# Explicit time-step limit for majority carriers and its crossover at two Debye lengths

I want the largest time step $\Delta t$ with which forward Euler can advance the electron density of a uniformly doped n-type semiconductor when drift, diffusion and the self-consistent field are all kept. The result I derive is

$$
\Delta t\le \Delta t_{\max}=\frac{2}{\dfrac{1}{\tau_d}+\dfrac{4D}{h^2}},\qquad \tau_d=\frac{\varepsilon}{q\mu N},
$$

with mesh spacing $h$, mobility $\mu$, diffusion coefficient $D$, permittivity $\varepsilon$ and donor density $N$. With Einstein's relation the two terms in the denominator are equal at $h=2L_D$, where $L_D$ is the Debye length of the electrons.

## Premises and conventions

- One dimension, electrons alone: no holes, no generation, no recombination.
- Donors are fully ionised, with uniform density $N$. The quantities $\mu$, $D$, $\varepsilon$ and the temperature $T$ are constants.
- $q>0$ is the elementary charge. The electron current density $J$ is the conventional electric current, positive along $+x$.
- The reference state is $n=N$ with zero field. I follow small departures from it, to first order.
- The mesh is uniform and periodic, with an even number $M\ge 4$ of nodes $x_j=jh$. Densities live on nodes, fields and currents on midpoints $x_{j+1/2}$. The mean field over the period is zero.

The continuous equations are

$$
\frac{\partial n}{\partial t}=\frac1q\frac{\partial J}{\partial x},\qquad
J=q\mu nE+qD\frac{\partial n}{\partial x},\qquad
\varepsilon\frac{\partial E}{\partial x}=q(N-n).
$$

I call the scheme stable if, for every small initial departure, the sum of the squared nodal departures never exceeds its initial value.

## The scheme on the mesh

At time level $m$ I know the densities $n_j^m$. One step has three parts.

First, Gauss's law gives the field of the same time level:

$$
\varepsilon\,\frac{E_{j+1/2}^m-E_{j-1/2}^m}{h}=q\,(N-n_j^m). \tag{1}
$$

Second, the field and the densities give the current:

$$
J_{j+1/2}^m=q\mu\,\frac{n_j^m+n_{j+1}^m}{2}\,E_{j+1/2}^m+qD\,\frac{n_{j+1}^m-n_j^m}{h}. \tag{2}
$$

Third, the continuity equation moves the density forward:

$$
n_j^{m+1}=n_j^m+\frac{\Delta t}{q}\,\frac{J_{j+1/2}^m-J_{j-1/2}^m}{h}. \tag{3}
$$

I check that equation (1) can be solved at each step. Summed over the period, its left side telescopes to zero, so it requires $\sum_j(n_j^m-N)=0$. The sum of equation (3) telescopes in the same way, so $\sum_j n_j^m$ is conserved. A departure that starts neutral therefore stays neutral. Equation (1) then fixes all differences of the field, and the zero mean fixes the remaining constant.

## Linearising

I write $n_j^m=N+u_j^m$. The field vanishes in the reference state, so $E$ is itself of first order in $u$. In the drift term of equation (2),

$$
\mu\,\frac{n_j+n_{j+1}}{2}\,E_{j+1/2}=\mu N E_{j+1/2}+\mu\,\frac{u_j+u_{j+1}}{2}\,E_{j+1/2},
$$

the last term is a product of two first-order quantities, and I drop it. What remains is

$$
J_{j+1/2}=q\mu N E_{j+1/2}+qD\,\frac{u_{j+1}-u_j}{h}. \tag{4}
$$

Next I form the difference that equation (3) needs:

$$
\frac{J_{j+1/2}-J_{j-1/2}}{qh}
=\mu N\,\frac{E_{j+1/2}-E_{j-1/2}}{h}
+D\,\frac{u_{j+1}-2u_j+u_{j-1}}{h^2}.
$$

By equation (1) the field difference divided by $h$ is $-qu_j/\varepsilon$. The field thus drops out, and with $\tau_d=\varepsilon/(q\mu N)$ the step reads

$$
u_j^{m+1}=u_j^m-\frac{\Delta t}{\tau_d}\,u_j^m+\frac{D\,\Delta t}{h^2}\left(u_{j+1}^m-2u_j^m+u_{j-1}^m\right). \tag{5}
$$

Although the field at one midpoint depends on charge all over the period, its difference across one cell depends on the charge of that cell alone. This is why the Poisson coupling enters equation (5) as a local decay rate $1/\tau_d$.

### The same linear step from the Scharfetter–Gummel flux

I also want to know whether the choice of flux matters. With the thermal voltage $V_T=k_BT/q$, the potential $\psi$ and $\delta=(\psi_{j+1}-\psi_j)/V_T$, the Scharfetter–Gummel current is

$$
J_{j+1/2}=\frac{qD}{h}\left[B(\delta)\,n_{j+1}-B(-\delta)\,n_j\right],\qquad B(z)=\frac{z}{e^z-1},\quad B(0)=1,
$$

where Einstein's relation $D=\mu V_T$ is a premise. I insert $n=N+u$:

$$
J_{j+1/2}=\frac{qD}{h}\left\{N\,[B(\delta)-B(-\delta)]+B(\delta)\,u_{j+1}-B(-\delta)\,u_j\right\}.
$$

Multiplying numerator and denominator by $e^z$ gives $B(-z)=ze^z/(e^z-1)$, hence

$$
B(z)-B(-z)=\frac{z(1-e^z)}{e^z-1}=-z.
$$

The first term is therefore $-qDN\delta/h$. Since $E_{j+1/2}=-(\psi_{j+1}-\psi_j)/h=-V_T\delta/h$, it equals $q\mu NE_{j+1/2}$. In the other two terms $u$ is already of first order, so $B(\pm\delta)$ may be replaced by $B(0)=1$. The outcome is equation (4) again. Both fluxes share the linear step (5), and so they share its stability limit.

## Decay rates of the mesh modes

Equation (5) has constant coefficients on a periodic mesh, so I expand in discrete Fourier modes:

$$
u_j^m=\sum_{\ell=0}^{M-1}c_\ell^m e^{i\theta_\ell j},\qquad \theta_\ell=\frac{2\pi \ell}{M}.
$$

For one mode,

$$
e^{i\theta}-2+e^{-i\theta}=2\cos\theta-2=-4\sin^2\frac{\theta}{2}.
$$

Each amplitude is then multiplied by a real factor per step:

$$
c_\ell^{m+1}=G_\ell\,c_\ell^m,\qquad G_\ell=1-\lambda_\ell\,\Delta t,\qquad
\lambda_\ell=\frac1{\tau_d}+\frac{4D}{h^2}\sin^2\frac{\theta_\ell}{2}. \tag{6}
$$

The amplitude with $\ell=0$ is zero because the departure is neutral. Among the others the largest rate belongs to $\theta=\pi$. This mode is on the mesh because $M$ is even. It is the sawtooth $u_j=a(-1)^j$, with the rate

$$
\lambda_{\max}=\frac1{\tau_d}+\frac{4D}{h^2}. \tag{7}
$$

I confirm this rate with the field written out, because the sum of the two terms is the heart of the result. For the sawtooth, equation (1) with zero mean field gives

$$
E_{j+1/2}=-\frac{qha}{2\varepsilon}(-1)^j .
$$

Indeed $E_{j+1/2}-E_{j-1/2}=-(qha/\varepsilon)(-1)^j$, as required. Equation (4) becomes

$$
J_{j+1/2}=-q\,a(-1)^j\left[\frac{q\mu N h}{2\varepsilon}+\frac{2D}{h}\right].
$$

The current at $x_{j-1/2}$ has the opposite sign, so

$$
\frac{J_{j+1/2}-J_{j-1/2}}{qh}=-a(-1)^j\left[\frac{q\mu N}{\varepsilon}+\frac{4D}{h^2}\right]=-\lambda_{\max}u_j .
$$

Drift and diffusion carry electrons in the same direction, from the crests to the troughs. Their rates add, and the explicit step has to cope with the sum.

## The stability limit

Discrete Fourier modes are orthogonal, so Parseval's theorem gives

$$
\sum_j |u_j^m|^2=M\sum_{\ell\ne0}|G_\ell|^{2m}\,|c_\ell^0|^2 .
$$

If all $|G_\ell|\le1$, no term on the right grows, and the scheme is stable. If one $|G_\ell|>1$, an initial departure made of that mode (with its complex conjugate, to keep $u$ real) grows geometrically. Stability is thus equivalent to $|G_\ell|\le1$ for all $\ell\ne0$.

By equation (6), $\lambda_\ell>0$, so $G_\ell<1$ for any positive $\Delta t$. The remaining condition is $G_\ell\ge-1$, or $\lambda_\ell\Delta t\le2$. The sawtooth has the largest rate and sets the strictest condition:

$$
\boxed{\;\Delta t\le\Delta t_{\max}=\frac{2}{\lambda_{\max}}=\frac{2}{\dfrac1{\tau_d}+\dfrac{4D}{h^2}}\;} \tag{8}
$$

Under the stated premises this condition is both necessary and sufficient. At equality the sawtooth has $G=-1$: it changes sign at every step and keeps its size.

If I also ask that no mode change sign from step to step, I need $G_\ell\ge0$, hence $\lambda_{\max}\Delta t\le1$. That is half the limit (8).

### How the two separate limits combine

Taking the reciprocal of equation (8),

$$
\frac1{\Delta t_{\max}}=\frac1{2\tau_d}+\frac{1}{h^2/(2D)}. \tag{9}
$$

Here $2\tau_d$ is the limit with the decay term alone, and $h^2/(2D)$ the limit with diffusion alone. Let $a$ be the smaller of the two and $b$ the other. Then $\Delta t_{\max}=ab/(a+b)$. Since $b<a+b\le2b$,

$$
\frac a2\le\Delta t_{\max}<a .
$$

A step chosen as the smaller of the separate limits is therefore unstable, while half of it is stable on any mesh spacing. The lower bound is reached when $a=b$, that is, at the crossover.

## The crossover at two Debye lengths

Now I use Einstein's relation $D=\mu k_BT/q$, which for electrons rests on nondegenerate statistics. The product of diffusion coefficient and relaxation time is

$$
D\tau_d=\frac{\mu k_BT}{q}\,\frac{\varepsilon}{q\mu N}=\frac{\varepsilon k_BT}{q^2N}=L_D^2 . \tag{10}
$$

The mobility cancels, and $L_D$ is the Debye length. The ratio of the diffusion term to the relaxation term in equation (8) is

$$
s=\frac{4D/h^2}{1/\tau_d}=\frac{4L_D^2}{h^2}, \tag{11}
$$

and the limit takes the form

$$
\Delta t_{\max}=\frac{2\tau_d}{1+s}=\frac{2\tau_d}{1+4L_D^2/h^2}. \tag{12}
$$

The two terms are equal when $s=1$. For positive $h$ this means

$$
\boxed{\;h=2L_D,\qquad \Delta t_{\max}=\tau_d\;}
$$

The factor 2 comes from the sawtooth: its second difference contributes $4/h^2$, and equating $4L_D^2/h^2$ to one leaves $h=2L_D$.

The crossover also shows in how the limit responds to refinement. From equation (12), with $s\propto h^{-2}$ at fixed $L_D$ and $\tau_d$,

$$
p=\frac{d\ln\Delta t_{\max}}{d\ln h}=\frac{2s}{1+s}. \tag{13}
$$

- For $h\gg2L_D$, $s\to0$ and $p\to0$. The limit tends to $2\tau_d$ and no longer depends on the mesh.
- At $h=2L_D$, $p=1$.
- For $h\ll2L_D$, $s\to\infty$ and $p\to2$. The limit tends to $h^2/(2D)$ and no longer depends on the doping.

At fixed mesh I can read the same crossover as a doping. Setting $s=1$ in equation (11) and inserting equation (10) gives

$$
N_\times=\frac{4\varepsilon k_BT}{q^2h^2}. \tag{14}
$$

Because $s\propto1/N$, diffusion has the larger term below $N_\times$ and dielectric relaxation above it.

## Numerical illustration: n-type silicon on a uniform mesh

I take silicon with a donor density of 10¹⁵ cm$^{-3}$, a mesh spacing of 50 nm and a temperature of 300 K. The static relative permittivity is 11.7 (compiled value, Ioffe Institute). For the mobility I use an assumed value of 1400 cm$^2$/(V s). The times below are therefore those of the model with this mobility. The lengths, $s$, $p$ and $N_\times$ do not contain it.

| Quantity | Formula | Value |
|---|---|---|
| Diffusion coefficient | $D=\mu k_BT/q$ | 36.2 cm$^2$/s |
| Dielectric relaxation time | $\tau_d=\varepsilon/(q\mu N)$ | 4.62 ps |
| Debye length | $L_D=\sqrt{D\tau_d}$ | 129 nm |
| Crossover spacing | $2L_D$ | 259 nm |
| Ratio of the two terms | $s=4L_D^2/h^2$ | 26.7 |
| Limit from relaxation alone | $2\tau_d$ | 9.24 ps |
| Limit from diffusion alone | $h^2/(2D)$ | 0.345 ps |
| Combined limit | $\Delta t_{\max}$, equation (8) | 0.333 ps |
| Refinement exponent | $p=2s/(1+s)$ | 1.93 |
| Crossover doping | $N_\times$, equation (14) | 2.67 × 10¹⁶ cm$^{-3}$ |

The spacing is below $2L_D$, so diffusion has the larger term. One relaxation time corresponds to 13.9 steps of the largest stable size.

The plot below shows the combined limit and the two separate limits against the mesh spacing, with the doping held at 10¹⁵ cm$^{-3}$, the temperature at 300 K and the mobility at 1400 cm$^2$/(V s). The combined limit follows $h^2/(2D)$ on fine meshes and levels off towards $2\tau_d$ on coarse ones. At $h=2L_D$ the separate limits cross, and the combined limit lies a factor of 2 below their crossing point.

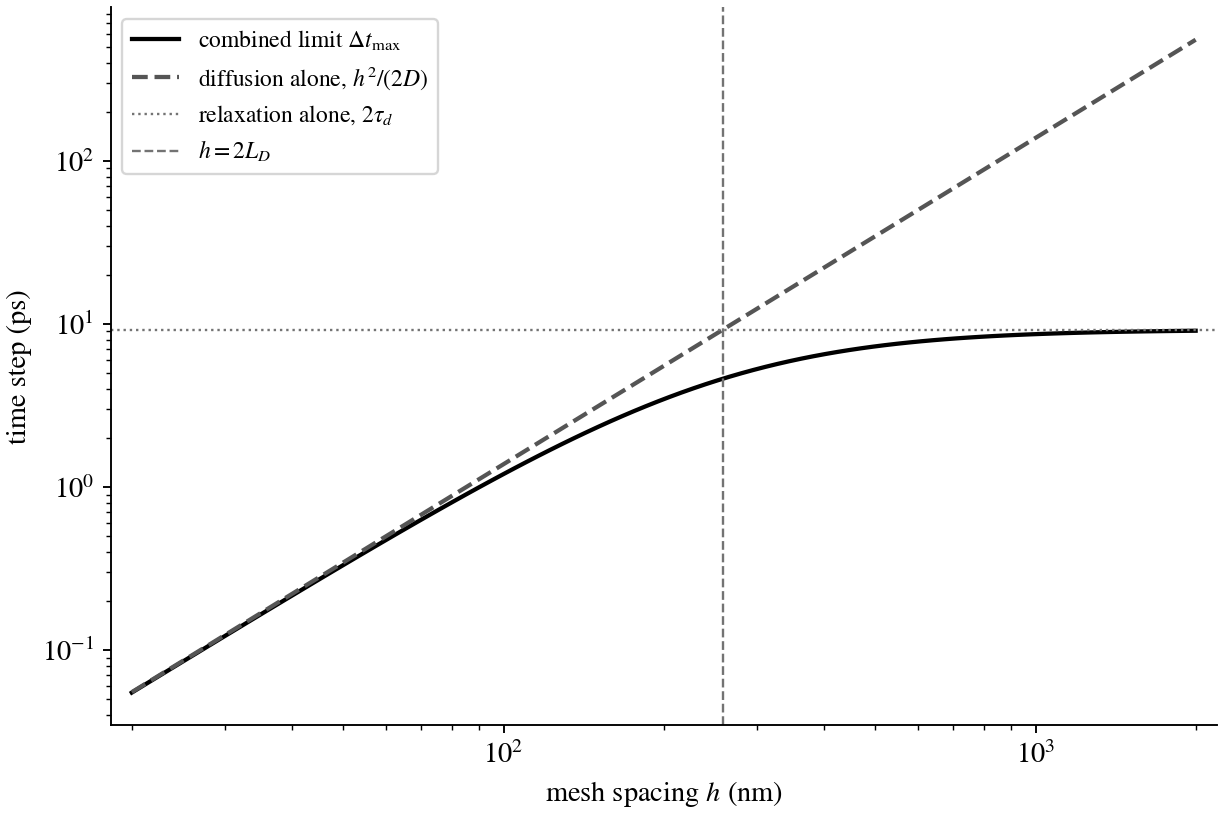

To see the limit act, I set the step to 1.1 times $\Delta t_{\max}$. The sawtooth factor is then $G=1-\lambda_{\max}\Delta t$ with magnitude 1.20, and after 50 steps of the linearised scheme the sawtooth has grown by a factor of 9100. Those steps span 18.3 ps of simulated time. With the step at or below $\Delta t_{\max}$, the same sawtooth does not grow.